Dear colleague,

The formula for the rinsing of a blind trench describes the liquid outside the trench by a single transfer coefficient k. This assumes that the outside liquid resists the passage of HF but stores none of it. I will show you where that assumption enters, derive the first correction to the decay rate and to the amplitude when it is dropped, and evaluate both for HF in your silicon trench of depth H = 5 µm.

To give the outside liquid a capacity, I need a model of it. Take an array of identical trenches with straight walls, whose mouths make up a fraction f of the wafer surface. The height x is measured from the trench floor, so the mouths lie at x = H. Over the wafer lies a liquid film of thickness δ, and from the time t = 0 onwards the rinse holds the HF concentration c at zero on top of this film. The liquid in the trenches and in the film is at rest. HF is treated as a single solute with the same constant diffusivity D in both, and the silicon neither consumes nor adsorbs it. Within each region c depends on x and t alone, and it is continuous across the plane of the mouths, so the sideways spreading of HF from the mouths meets no resistance in this model. The trench starts at the uniform concentration C₀. Everything below rests on these premises.

Fick's law and the conservation of HF give, in the trench and in the film respectively,

∂c/∂t = D ∂²c/∂x² for 0 < x < H, with ∂c/∂x = 0 at x = 0,   (1)

s ∂c/∂t = D ∂²c/∂x² for H < x < H + δ, with c = 0 at x = H + δ.   (2)

What leaves through the open fraction f of the surface enters the film over the whole surface, so

f ∂c/∂x just below the mouth = ∂c/∂x just above it.   (3)

The factor s in (2) labels the storage term of the film. The film of the model has s = 1, and the assumption under examination is s = 0. An expansion in powers of s, with s set to 1 at the end, puts the corrections in order. I write ξ = x/H for the scaled height, r = δ/H for the scaled film thickness, and cₘ(t) for the concentration at the mouth.

Here is the place where the assumption enters. With s = 0, equation (2) makes the profile in the film a straight line from cₘ down to zero. The flux through the film is then Dcₘ/δ per unit wafer area, and (3) turns this into a boundary condition for the trench:

−D ∂c/∂x = k cₘ just below the mouth, with k = D/(fδ).   (4)

Thus k is referred to unit area of mouth. The straight line makes the flux at one instant a function of the mouth concentration at the same instant, and it leaves no place for an initial condition in the film.

The trench formula follows from (1) and (4). The modes that satisfy the condition at the floor are cos(bξ) exp(−λt), and putting them into (1) and (4) gives

λ = Db²/H², b tan b = B, B = kH/D = 1/(fr).   (5)

B is the Biot number. The smallest positive root, b₀, lies between 0 and π/2, and I call its rate λ₀. The modes are orthogonal over the trench. The depth average of cos(bξ) is (sin b)/b, and that of its square is (1 + q)/2, where q = (sin 2b)/(2b). Projecting the uniform initial state on the slowest mode and averaging over the depth gives the late mean concentration in the trench,

c̄ ≈ A₀C₀ exp(−λ₀t), A₀ = 2 sin²b₀/[b₀²(1 + q₀)].   (6)

Here q₀ is q at b₀, and the sign ≈ means that the faster modes have been left out; I bound them below. A perfectly rinsed mouth is the limit k → ∞, in which b₀ → π/2 and q₀ → 0, so that

c̄ ≈ (8/π²) C₀ exp(−π²Dt/(4H²)).   (7)

For finite k, I will use the abbreviation Q = b₀² + B² + B. From tan b₀ = B/b₀ you get cos²b₀ = b₀²/(b₀² + B²) and q₀ = B/(b₀² + B²), and hence

cos²b₀/(1 + q₀) = b₀²/Q, q₀/(1 + q₀) = B/Q.   (8)

Now let the film store HF, and follow the slowest mode to first order in s. Put y = (x − H)/δ, so that the straight line is cₘ(1 − y). Insert this on the left side of (2) and integrate twice, requiring the correction to vanish at y = 0 and y = 1. The result is

c = cₘ(1 − y) + s (δ²/D)(dcₘ/dt)(y²/2 − y³/6 − y/3) + O(s²).

The polynomial in the last bracket has slope −1/3 at the bottom of the film and +1/6 at the top. Per unit wafer area, the flux entering the film is therefore Dcₘ/δ + s(δ/3) dcₘ/dt, and the flux leaving it is Dcₘ/δ − s(δ/6) dcₘ/dt. For s = 1 their difference is (δ/2) dcₘ/dt, which is the rate of change of the HF held under the straight line. Dividing the entering flux by f, we obtain the corrected form of (4):

−D ∂c/∂x = k cₘ + s [δ/(3f)] dcₘ/dt just below the mouth.   (9)

While the trench empties, dcₘ/dt is negative, so the new term reduces the flux out of the mouth. For a mode, dcₘ/dt = −λcₘ, and (9) becomes

b tan b = B − sμb² + O(s²), μ = δ/(3fH) = Br²/3.   (10)

Per unit wafer area the film has the volume δ and the trenches have the volume fH, so μ is one third of the ratio of these volumes.

To solve (10), write b = b₀ + sb₁. The derivative of b tan b is tan b + b(1 + tan²b), which equals Q/b₀ at b₀. The terms of first order give (Q/b₀)b₁ = −μb₀², or b₁/b₀ = −μb₀²/Q. Since λ is proportional to b², its relative change is twice this:

λ = λ₀[1 − sε + O(s²)], ε = 2μb₀²/Q = (2/3) z₀² B/Q,   (11)

where z₀ = b₀r. This is the first correction to the rate. Since ε is positive, storage lowers the late decay rate. The quantity z₀² = λ₀δ²/D is the diffusion time of the film, δ²/D, divided by the decay time of the trench, 1/λ₀. The diffusivity has dropped out of ε, which is fixed by f and δ/H.

You can see from (11) how the perfectly rinsed mouth is approached when the film is made thin at fixed f. Then B is large, cot b₀ = b₀/B gives b₀ = (π/2)(1 − 1/B) to first order in 1/B, and Q/B² tends to 1. The resistance of the film lowers the rate in (7) by the fraction 2/B = 2fδ/H, while its storage lowers it by the fraction

ε → (π²/6) f (δ/H)³.   (12)

Resistance thus affects the rate at first order in the film thickness, and storage at third order.

To measure what the first order leaves out, I also solve the problem without expanding in s. The mode shape u is cos(bξ) in the trench. In the film, the solution of (2) that joins it continuously and vanishes at the top is

u = cos b · sin[z(1 + r − ξ)/r]/sin z, with z = br√s.

Its slope just above the mouth is −(z/r) cos b cot z, and the slope just below is −b sin b. Condition (3) then reads

b tan b = B z cot z.   (13)

Since z cot z = 1 − z²/3 + O(z⁴), this reproduces (10). On the interval in which both b and z lie between 0 and π/2, the left side of (13) rises from zero and the right side falls from B. At the end of that interval either the left side diverges or the right side vanishes, so it contains one root, which is the slowest mode. There z cot z < 1, and consequently b < b₀ for any film thickness. For s = 1, the inequality z < π/2 also says that λ < π²D/(4δ²).

The number ε gives a bound as well as a first correction. Equations (1) to (3) form a Sturm–Liouville problem with the scalar product

⟨u, v⟩ = ∫(trench) uv dξ + (s/f) ∫(film) uv dξ.   (14)

By Rayleigh's principle, the lowest b² for s = 1 is the minimum of K/(M₁ + M₂) over continuous, piecewise smooth functions u that vanish on top of the film. With a prime for d/dξ,

K = ∫(trench) u′² dξ + (1/f) ∫(film) u′² dξ,

M₁ = ∫(trench) u² dξ, M₂ = (1/f) ∫(film) u² dξ.

Take as a trial function the mode without storage, cos(b₀ξ) continued by a straight line. For it, K = b₀²(1 − q₀)/2 + B cos²b₀ = b₀²(1 + q₀)/2 and M₁ = (1 + q₀)/2, while M₂ = μ cos²b₀. By (8), M₂/M₁ = ε, and so b² ≤ b₀²/(1 + ε).

For a bound on the other side, split (M₁ + M₂)/K into its two terms. The first cannot exceed 1/b₀², by Rayleigh's principle for s = 0. The second cannot exceed 4r²/π², because a function that vanishes at one end of an interval of length r obeys ∫u′² dξ ≥ (π/(2r))² ∫u² dξ on that interval. Together, for s = 1 and any film thickness,

(1 + ε)/λ₀ ≤ 1/λ ≤ 1/λ₀ + 4δ²/(π²D).   (15)

Storage therefore lengthens the decay time by at least the fraction ε.

The amplitude changes too, and it now depends on what the film contains at t = 0. I take two initial states: a clean film, with c = 0, and a filled film, with c = C₀. Equation (13) can be written as sr/f = z tan z (tan b)/b. With this, the two film integrals needed for the projection reduce to

(s/f) ∫(film) u² dξ = (q/2)(2z/sin 2z − 1),

(s/f) ∫(film) u dξ = [(sin b)/b](1/cos z − 1).

Adding the trench parts gives the norm ⟨u, u⟩ = (1 + 2qz/sin 2z)/2. The overlap of u with the initial state is C₀(sin b)/b for the clean film, and that value divided by cos z for the filled film. Multiplying the overlap by the trench average (sin b)/b and dividing by the norm, we get c̄ ≈ AC₀ exp(−λt) with

A_clean = 2 sin²b/[b²(1 + 2qz/sin 2z)], A_filled = A_clean/cos z.   (16)

Both reduce to A₀ at s = 0. For the first correction write ln(A/A₀) = sa + O(s²). There are three contributions to a. The first is the shift of the root, b₁/b₀ = −ε/2, multiplied by the logarithmic derivative of the amplitude in (6) with respect to ln b₀; by (8) that derivative is 2b₀²/B − 1 − 2b₀²/Q. The second comes from 2z/sin 2z = 1 + 2z²/3 + O(z⁴), and equals −(2/3)z₀²q₀/(1 + q₀), which is −ε. The third, present for the filled film, is z₀²/2 from the factor 1/cos z. The sums are

a_clean = −εG, a_filled = z₀²/2 − εG, G = 1/2 + b₀²/B − b₀²/Q.   (17)

The slowest mode brings the mean concentration down to a target ηC₀ at the time ln(A/η)/λ. Without storage this time is t₀ = ln(A₀/η)/λ₀. Expanding with (11) and (17) and setting s = 1 gives the extra rinse time to first order,

Δt = [ε ln(A₀/η) + a]/λ₀.   (18)

The term from the rate grows with the logarithm of the dilution you demand, whereas the term from the amplitude is a fixed shift in time.

For your trench I assume a diffusivity D = 1.5 × 10⁻⁹ m²/s, a film thickness δ = 2.5 µm and an open fraction f = 0.5. These are round model parameters, and every number that follows is a result of the model. They give H²/D = 16.7 ms, k = 1.2 mm/s and B = 4.0. A perfectly rinsed mouth would have the rate 148 s⁻¹ and the amplitude 0.811. With the resistance of the film but without its storage, (5) and (6) give b₀ = 1.265, λ₀ = 96.0 s⁻¹ and A₀ = 0.926. The resistance thus lowers the rate by 35 percent.

The storage parameters are μ = 0.333 and z₀² = 0.400, and (11) gives ε = 0.0494. The first correction lowers the rate by a further 4.9 percent of λ₀, to 91.2 s⁻¹. The bounds (15) place the rate between 82.6 and 91.4 s⁻¹.

These parameters have r = 1/2, for which the unexpanded problem has a closed solution. With s = 1, the two joining conditions at the mouth have a nonzero solution when f sin b sin z − cos b cos z = 0, which is (13) cleared of its denominators. For z = b/2 this factorises into

cos(b/2) [f − (1 + f) cos b] = 0.

The lowest root has cos b = f/(1 + f), and the next is b = π. The lowest is b = 1.231, which gives λ = 90.9 s⁻¹, or 5.2 percent below λ₀. The first correction accounts for 94 percent of this shift.

For the amplitudes, (17) gives a_clean = −0.0408 and a_filled = 0.159. The unexpanded expressions (16) give A_clean = 0.880 and A_filled = 1.08, for which ln(A/A₀) is −0.0515 and 0.151. In this setting the sign of the amplitude correction is decided by the initial state of the film: a clean film lowers the amplitude, and a filled film raises it.

Take as the target η = 10⁻⁶. The perfectly rinsed mouth reaches it after 91.9 ms, and the formula without storage after t₀ = 143 ms. To this, (18) adds 6.6 ms for a clean film and 8.7 ms for a filled one; the unexpanded solution adds 7.4 ms and 9.6 ms. Because the error in the rate stands in an exponent, it weighs more in the concentration than in the time. If you start with a filled film and stop at t₀, you have rinsed for 6.3 percent less than the time needed, and the trench still holds 2.4 times the target concentration.

The faster modes can be bounded at these times. The trench average is the scalar product (14) of c with a function that is 1 in the trench and 0 in the film, and this function has unit norm. Either initial state has a norm of at most C₀√(1 + r/f). The second root is π with storage, and it exceeds π without storage, since (5) has no root between π/2 and π. By the Cauchy–Schwarz inequality and Parseval's relation, all the faster modes together contribute at most C₀√(1 + r/f) exp(−π²Dt/H²) to c̄. At the shortest of the times above, this is 3.3 × 10⁻¹⁸ times the target, so they are negligible in the rinse times I have given you.

Since δ is assumed, here is how the correction depends on it at the same H, D and f. In each line λ is the lowest rate from (13) with s = 1.

δ = 1 µm: ε = 0.00486, λ₀ = 123 s⁻¹, λ = 122 s⁻¹, λ/λ₀ = 0.995

δ = 2.5 µm: ε = 0.0494, λ₀ = 96.0 s⁻¹, λ = 90.9 s⁻¹, λ/λ₀ = 0.948

δ = 5 µm: ε = 0.216, λ₀ = 69.6 s⁻¹, λ = 54.8 s⁻¹, λ/λ₀ = 0.787

δ = 10 µm: ε = 0.720, λ₀ = 44.4 s⁻¹, λ = 22.7 s⁻¹, λ/λ₀ = 0.512

δ = 20 µm: ε = 1.93, λ₀ = 25.6 s⁻¹, λ = 7.26 s⁻¹, λ/λ₀ = 0.284

In the first line storage changes the rate by less than 1 percent. In the last line ε exceeds 1, so the truncated form λ₀(1 − ε) is negative there and you need (13) or (15). For a thick film B is small and b₀² tends to B, so that 1/λ₀ tends to fδH/D, which grows linearly with δ. The upper bound in (15) and the inequality λ < π²D/(4δ²) then squeeze the rate onto π²D/(4δ²). In that limit the decay rate of the slowest mode no longer depends on the depth of the trench.

The plot below shows the rate λ from (13) against δ at H = 5 µm, D = 1.5 × 10⁻⁹ m²/s and f = 0.5, together with λ₀, the truncated form λ₀(1 − ε) and the two bounds (15). Under a thin film you see λ and λ₀ fall together below the rate of the perfectly rinsed mouth, because the resistance acts before the storage does. The truncated form follows λ closely up to about δ = 5 µm and then drops away to negative values, whereas the bounds enclose λ at every thickness.

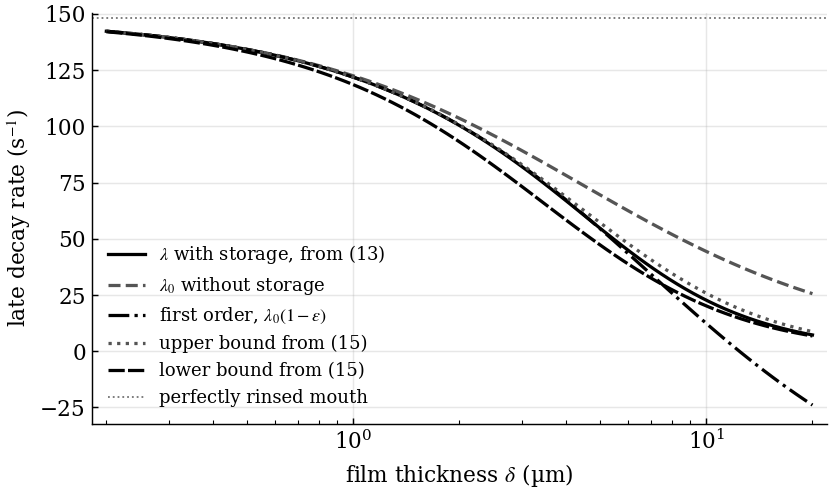

It follows that k and H do not by themselves fix the decay rate at a given D. Starting from δ = 2.5 µm, halve f and double δ. This leaves k, B and λ₀ unchanged, but ε becomes four times as large, and the rate from (13) falls from 90.9 to 73.5 s⁻¹.

The same equation tells you what you obtain if you deduce k from a late decay rate with D known. You would compute b = H√(λ/D) and report the apparent coefficient (D/H) b tan b. By (13) with s = 1, this is

k_apparent = k z cot z = k [1 − λδ²/(3D) + O(z⁴)], with z = δ√(λ/D).   (19)

For the trench of depth 5 µm under the film of 2.5 µm, the apparent coefficient is 1.04 mm/s, which is 13 percent below the steady value of 1.20 mm/s. To recover the steady coefficient D/(fδ) from your fit, multiply the apparent one by (tan z)/z.